# The random-phase approximation from Gaussian fluctuations of the scalar potential

## An imaginary field for a repulsive interaction

Set $\hbar=k_B=1$ and $\beta=1/T$. Consider fermions with the grand-canonical Hamiltonian

$$K=\sum_{jl}h_{jl}\,c_j^\dagger c_l+\frac12\sum_a v_a\rho_a^2,\qquad \rho_a=\sum_{jl}r^a_{jl}\,c_j^\dagger c_l. \tag{1}$$

The matrix $h$ includes the chemical potential, the $\rho_a$ are commuting Hermitian density modes, and the couplings are repulsive, $v_a>0$. We assume that in the free system $\langle\rho_a\rangle_0=0$ and that different modes are uncorrelated.

Divide imaginary time into slices of length $\delta$. On each slice and for each mode, use the Hubbard–Stratonovich identity

$$e^{-\delta v\rho^2/2}=\sqrt{\frac{\delta}{2\pi v}}\int d\varphi\;e^{-\delta\varphi^2/2v-i\delta\varphi\rho}. \tag{2}$$

The factor $i$ produces the repulsive sign, since a real coupling would give $e^{+\delta v\rho^2/2}$. The fermions now move independently in the imaginary potential energy $i\varphi$. Between coherent states a one-body exponential has the matrix element $\langle\psi'|e^{-\delta c^\dagger Ac}|\psi\rangle=\exp(\bar\psi'e^{-\delta A}\psi)$, and the product of these elements defines the path integral

$$Z=\int D\varphi\,D(\bar\psi,\psi)\exp\left\{-\int_0^\beta d\tau\left[\sum_a\frac{\varphi_a^2}{2v_a}+\bar\psi\Big(\partial_\tau+h+i\sum_a\varphi_ar^a\Big)\psi\right]\right\}. \tag{3}$$

Here $\psi$ is antiperiodic, $\varphi$ is periodic, and $D\varphi$ contains the normalisation of (2). With $G_0=-(\partial_\tau+h)^{-1}$, the Grassmann integral gives $Z=Z_0\int D\varphi\,e^{-S}$, where

$$S=\sum_a\int_0^\beta d\tau\,\frac{\varphi_a^2}{2v_a}-\operatorname{Tr}\ln\Big(1-iG_0\sum_a\varphi_ar^a\Big). \tag{4}$$

## Gaussian fluctuations

The term of $S$ linear in $\varphi_a$ is proportional to $\langle\rho_a\rangle_0$, so $\varphi=0$ is a stationary point. Write $\varphi_a(\tau)=\sqrt T\sum_n\varphi_{an}e^{-i\nu_n\tau}$ with $\nu_n=2\pi nT$. The quadratic term is

$$S_2=\frac12\sum_{a,n}\left[\frac1{v_a}-\Pi_0(a,i\nu_n)\right]|\varphi_{an}|^2, \tag{5}$$

$$\Pi_0(a,i\nu)=\sum_{jl}|r^a_{jl}|^2\,\frac{f_j-f_l}{i\nu+\xi_j-\xi_l}. \tag{6}$$

Equation (6) is written in the eigenbasis of $h$, with eigenvalues $\xi_j$ and Fermi occupations $f_j$; a quotient $0/0$ is read as $\partial f/\partial\xi$. In this convention $\Pi_0$ is minus the Fourier transform of $\langle\rho_a(\tau)\rho_a(0)\rangle_0$. Pairing the terms $jl$ and $lj$ shows that $\Pi_0\le0$, so the Gaussian integral converges.

The random-phase approximation (RPA) replaces $S$ by $S_2$. Each real integration variable then contributes a factor $(1-v\Pi_0)^{-1/2}$, and the grand potential shifts by $(T/2)\sum_q\ln(1-v\Pi_0)$, with $q=(a,n)$. The part of this shift linear in $v$ is $\frac12\sum_av_a\langle\rho_a^2\rangle_0$, the first-order energy. Subtracting it defines the correlation part,

$$\boxed{\Omega_c=\frac T2\sum_q\big[\ln(1-v\Pi_0)+v\Pi_0\big].} \tag{7}$$

Since $\ln(1+x)<x$ for $x>0$, every mode with $\Pi_0\ne0$ lowers $\Omega_c$. The propagator of the field is the inverse of the kernel in (5):

$$\boxed{W(q)=\langle|\varphi_q|^2\rangle=\frac{v}{1-v\Pi_0}.} \tag{8}$$

An external density $s(\tau)$ added to $\rho_a$ multiplies the integrand of (3) by $e^{-i\int\varphi_as\,d\tau}$. The Gaussian average of this factor is $\exp(-\frac12\sum_nW|s_n|^2)$, so $W$ is the screened interaction between external charges.

## Two sites and one mode

A density can oscillate once there are two orbitals between which charge can move. Take two sites, $N$ fermion flavours $\sigma$, zero chemical potential, and a charging energy for the imbalance $\rho=n_1-n_2$ of the total site occupations:

$$K=-\frac\Delta2\sum_{\sigma=1}^N\big(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma}\big)+\frac v2\rho^2,\qquad v=\frac gN, \tag{9}$$

with $\Delta,g>0$. The case $N=2$ describes electrons with spin. The bonding and antibonding orbitals have energies $\mp\Delta/2$, and $\rho$ connects them with matrix element 1. Their occupations differ by $\theta=\tanh(\beta\Delta/4)$, so (6) becomes

$$\Pi_0(i\nu)=-\frac{2N\Delta\theta}{\nu^2+\Delta^2}. \tag{10}$$

### The Gaussian theory as the limit of many flavours

The determinant factorises into $N$ equal factors $D[\varphi]$, each normalised to $D[0]=1$. With $\varphi=\chi/\sqrt N$,

$$\frac Z{Z_0}=\Big\langle D\big[\chi/\sqrt N\big]^N\Big\rangle_\chi,$$

where the average has the $N$-independent weight $\exp(-\int\chi^2d\tau/2g)$.

The factor $D[\varphi]$ is the mean of the phase $e^{-i\int\varphi\rho\,d\tau}$ over the paths of one flavour between the sites. These paths have positive weights because the hopping element in (9) is negative, and therefore $|D|\le1$. Exchanging the sites reverses $\varphi$, so $D$ is even. The term of order $\chi^{2k}$ in $N\ln D$ carries the factor $N^{1-k}$: the quadratic term is independent of $N$, and all higher terms vanish as $N\to\infty$.

By dominated convergence the limit may be taken inside the average. A source $s\propto\sqrt N$ adds a phase and leaves the argument intact. Thus **(7) and (8) are exact for this model as $N\to\infty$ at fixed $g$, $\Delta$ and $T$**.

### Closed form

Inserting (10) gives

$$1-v\Pi_0=\frac{\nu^2+\omega^2}{\nu^2+\Delta^2},\qquad W(i\nu)=v\,\frac{\nu^2+\Delta^2}{\nu^2+\omega^2},\qquad \omega^2=\Delta^2+2g\Delta\theta. \tag{11}$$

The poles of $W$ lie at $i\nu=\pm\omega$. The repulsion has raised the transition energy $\Delta$ to a collective frequency $\omega$, and it screens a static charge by the factor $W(0)/v=\Delta^2/\omega^2$.

The frequency sum in (7) follows from

$$\prod_{n=-\infty}^\infty\frac{\nu_n^2+\omega^2}{\nu_n^2+\Delta^2}=\frac{\sinh^2(\beta\omega/2)}{\sinh^2(\beta\Delta/2)},\qquad T\sum_n\frac1{\nu_n^2+\Delta^2}=\frac{\coth(\beta\Delta/2)}{2\Delta}.$$

The result is

$$\Omega_c=T\ln\frac{\sinh(\beta\omega/2)}{\sinh(\beta\Delta/2)}-\frac{g\theta}2\coth\frac{\beta\Delta}2. \tag{12}$$

The first term is the difference between the free energies of oscillators of frequencies $\omega$ and $\Delta$. The second removes the first-order energy. At $T=0$, where $\theta=1$,

$$E_c^{\rm RPA}=\frac12\Big(\sqrt{\Delta^2+2g\Delta}-\Delta-g\Big)=-\frac{g^2}{4\Delta}+O(g^3). \tag{13}$$

### Comparison with the spectrum

To solve (9) without the field, take one fermion in each flavour and the states symmetric under permutations of the flavours. This subspace contains the free ground state and is preserved by $K$. Let $|p\rangle$, with $p=0,\dots,N$, be its normalised state with $p$ antibonding fermions. These are the states of a spin $N/2$, with $\rho=2S_x$, so

$$\langle p+1|\rho|p\rangle=\sqrt{(p+1)(N-p)}.$$

Subtract the energy through first order by defining $K'=K+N\Delta/2-g/2$. Its nonzero elements are

$$\langle p|K'|p\rangle=p\Delta+v\,p(N-p),$$

$$\langle p+2|K'|p\rangle=\langle p|K'|p+2\rangle=\frac v2\sqrt{(p+1)(p+2)(N-p)(N-p-1)}. \tag{14}$$

The lowest eigenvalue of (14) defines the correlation energy $E_c$ within this subspace.

For $N\to\infty$ at fixed $p$, the elements of $\rho/\sqrt N$ become those of $B+B^\dagger$, with $B$ a boson annihilation operator. Then

$$K'\to\Delta B^\dagger B+\frac g2\big[(B+B^\dagger)^2-1\big].$$

This oscillator has frequency $\sqrt{\Delta^2+2g\Delta}$ and ground-state energy (13), in agreement with the path integral.

For $N=2$, the state $|1\rangle$ decouples and the other two form a $2\times2$ problem. The correlation energy and the gap $\omega_{10}$ between the two lowest states of the subspace are

$$E_c=\Delta-\sqrt{\Delta^2+v^2},\qquad \omega_{10}=v+\sqrt{\Delta^2+v^2}. \tag{15}$$

For general $N$, second-order perturbation theory through the state $|2\rangle$ gives

$$E_c^{(2)}=-\frac{v^2N(N-1)}{4\Delta}=-\frac{g^2}{4\Delta}\Big(1-\frac1N\Big). \tag{16}$$

The Gaussian result (13) has $N^2$ in place of $N(N-1)$. It counts a double excitation within one flavour, which the Pauli principle forbids. For $N=2$ its second-order energy is therefore twice that of (15).

Take the assumed model parameters $\Delta$ = 3 eV and $g$ = 2 eV. The table gives the results of diagonalising (14). The static interaction $W(0)$ is the second derivative of the lowest energy in the subspace with respect to a constant source, $\rho\to\rho+s$, at $s=0$.

| $N$ | $E_c$ (eV) | $\omega_{10}$ (eV) | $W(0)/v$ |
|---|---|---|---|
| 2 | -0.1623 | 4.162 | 0.343 |
| 4 | -0.1860 | 4.332 | 0.376 |
| 16 | -0.2034 | 4.521 | 0.416 |
| 32 | -0.2061 | 4.552 | 0.423 |
| Gaussian theory, (11) and (13) | -0.2087 | 4.583 | 0.429 |

For any column $X$, the combination $2X(32)-X(16)$ removes a correction proportional to $1/N$. It gives -0.2088 eV, 4.583 eV and 0.429, each within one percent of the Gaussian value.

The Gaussian theory overestimates the magnitude of the correlation energy at weak coupling and underestimates it at strong coupling, as the plot of $E_c/E_c^{\rm RPA}$ against $g/\Delta$ shows for $N=2$ and $N=4$. Here $E_c$ is the lowest eigenvalue of (14) and $E_c^{\rm RPA}$ is the zero-temperature result (13). The ratio starts from the value $1-1/N$ implied by (16) and is still below one at the coupling of the table, $g/\Delta$ = 0.667.

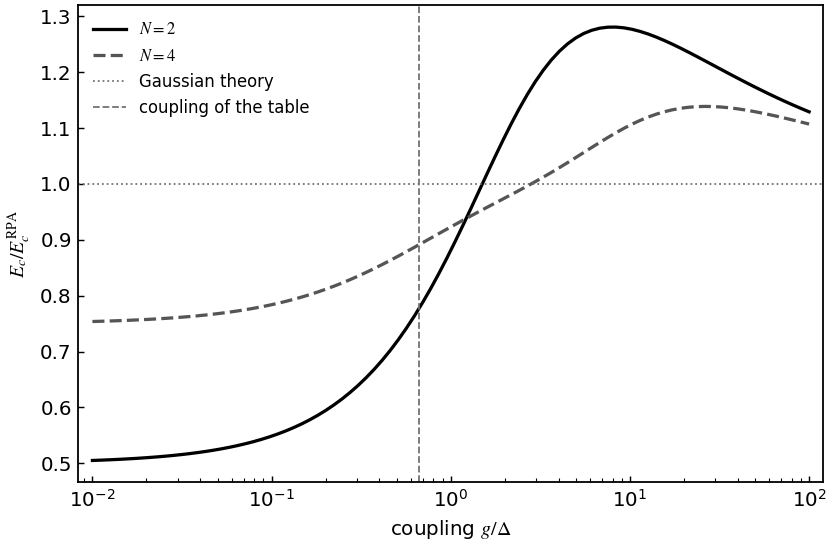

## The electron gas

Take spin-1/2 electrons of mass $m$ and density $n$ in a volume $V$, with a uniform neutralising background. In SI units the interaction is

$$\frac1{2V}\sum_{\mathbf q\ne0}v_q\big(\rho_{\mathbf q}\rho_{-\mathbf q}-\hat N_e\big),\qquad v_q=\frac{e^2}{\varepsilon_0q^2},$$

where $q$ now denotes the wave number. The cosine and sine components of the density supply two Hermitian modes for each pair $\pm\mathbf q$, so the sum over $a$ becomes a sum over $\mathbf q$. The term in the electron number $\hat N_e$ is a constant at fixed density. It combines with the first-order energy to form the exchange energy and is not part of (7).

Relabelling $\mathbf k\to-\mathbf k-\mathbf q$ in the second occupation of (6) gives

$$\Pi_0(q,i\nu)=-\frac2V\sum_{\mathbf k}f_{\mathbf k}\,\frac{2\Delta_{\mathbf{kq}}}{\nu^2+\Delta_{\mathbf{kq}}^2},\qquad \Delta_{\mathbf{kq}}=\frac{\mathbf k\cdot\mathbf q}m+\frac{q^2}{2m}. \tag{17}$$

This is a sum of terms of the two-site form (10), one for each transition.

### The plasmon

Let $q\to0$ at fixed $\nu\ne0$. The denominators tend to $\nu^2$, and $\mathbf k\cdot\mathbf q$ averages to zero, leaving $\Pi_0\to-nq^2/m\nu^2$. Hence

$$W\to v_q\,\frac{\nu^2}{\nu^2+\omega_p^2},\qquad\boxed{\omega_p^2=\frac{ne^2}{\varepsilon_0m}.} \tag{18}$$

Equation (18) is (11) with $\Delta\to0$ at fixed $2g\Delta\theta=\omega_p^2$. The plasmon corresponds to the collective mode of the two sites, and it keeps a finite frequency because $v_q\propto q^{-2}$ compensates the factor $q^2$ in $\Pi_0$.

### The high-density logarithm

Define the RPA correlation energy per electron, $\epsilon_c$, as the $T\to0$ limit of $\Omega_c/nV$, with $\Pi_0$ evaluated for the Fermi sphere of density $n=k_F^3/3\pi^2$. Let $a_0$ be the Bohr radius, $E_h=1/ma_0^2$ the hartree, and $4\pi(r_sa_0)^3/3=1/n$. Introduce

$$z=\frac q{2k_F},\qquad u=\frac{m\nu}{qk_F},\qquad\lambda=\frac1{\pi k_Fa_0}=\Big(\frac4{9\pi}\Big)^{1/3}\frac{r_s}\pi.$$

Integrating (17) over slices of the Fermi sphere perpendicular to $\mathbf q$ gives $-v_q\Pi_0=\lambda L/z^2$, where for $u>0$

$$\begin{aligned}L(z,u)&=\frac1{4z}\int_{-1}^1dy\,\frac{(1-y^2)(y+z)}{u^2+(y+z)^2}\\&=\frac12+\frac{1-z^2+u^2}{8z}\ln\frac{(z+1)^2+u^2}{(z-1)^2+u^2}-\frac u2\Big[\arctan\frac{1+z}u+\arctan\frac{1-z}u\Big].\end{aligned}$$

With $T\sum_n\to\int d\nu/2\pi$, equation (7) becomes

$$\epsilon_c=\frac{12E_h}{\pi^3\lambda^2}\int_0^\infty dz\,z^3\int_0^\infty du\left[\ln\Big(1+\frac{\lambda L}{z^2}\Big)-\frac{\lambda L}{z^2}\right]. \tag{19}$$

For $z\to0$, an integration by parts gives $L=R(u)+O(z^2)$, with

$$R(u)=\int_0^1\frac{y^2\,dy}{u^2+y^2}=1-u\arctan\frac1u.$$

The second-order term of (19) is $-(6E_h/\pi^3)\int(dz/z)\int du\,L^2$. It converges at large $z$, where $L\simeq1/[3(z^2+u^2)]$, but diverges logarithmically at small $z$, in contrast to the finite two-site result (16).

To extract the limit $\lambda\to0$, split the integral at a fixed $z_c\ll1$. The region $z>z_c$ tends to a constant, and the $O(z^2)$ correction to $R$ adds no logarithm. In the region $z<z_c$, keep the full integrand and put $b=\lambda R$:

$$\int_0^{z_c}dz\,z^3\Big[\ln\Big(1+\frac b{z^2}\Big)-\frac b{z^2}\Big]=\frac14\Big[z_c^4\ln\Big(1+\frac b{z_c^2}\Big)-bz_c^2-b^2\ln\Big(1+\frac{z_c^2}b\Big)\Big].$$

For small $b$ this equals $\frac14b^2\ln b+O(b^2)$, so screening cuts off the divergence at $z\sim\sqrt\lambda$. The coefficient of $\ln\lambda$ in (19) is then $(3E_h/\pi^3)\int_0^\infty R^2du$. Using the integral form of $R$ and integrating over $u$ first,

$$\int_0^\infty R^2\,du=\frac\pi2\int_0^1\!\!\int_0^1\frac{yy'}{y+y'}\,dy\,dy'=\frac\pi3(1-\ln2).$$

Since $\lambda\propto r_s$, the RPA energy per electron for $r_s\to0$ is

$$\boxed{\frac{\epsilon_c}{E_h}=\frac{1-\ln2}{\pi^2}\ln r_s+O(1),} \tag{20}$$

with a coefficient of 0.0311.

### Numbers at the density of sodium

For sodium take $r_s$ = 3.93 and assume the uniform gas with the free-electron mass; the following values belong to this model. The density is 2.65 × 10²² cm$^{-3}$, the Fermi energy is 3.24 eV, and (18) gives a plasmon energy of 6.05 eV.

The coupling is $\lambda$ = 0.652. The cutoff $\sqrt\lambda$ = 0.807 is of order one, so the interval $\sqrt\lambda\ll z\ll1$ that produces the logarithm is absent. The logarithmic term of (20) taken alone is 1.16 eV, a positive value, whereas (7) is negative. At this density the Gaussian energy must be taken from the full integral (19), which gives $\epsilon_c$ = −0.047 hartree, or −1.28 eV, per electron.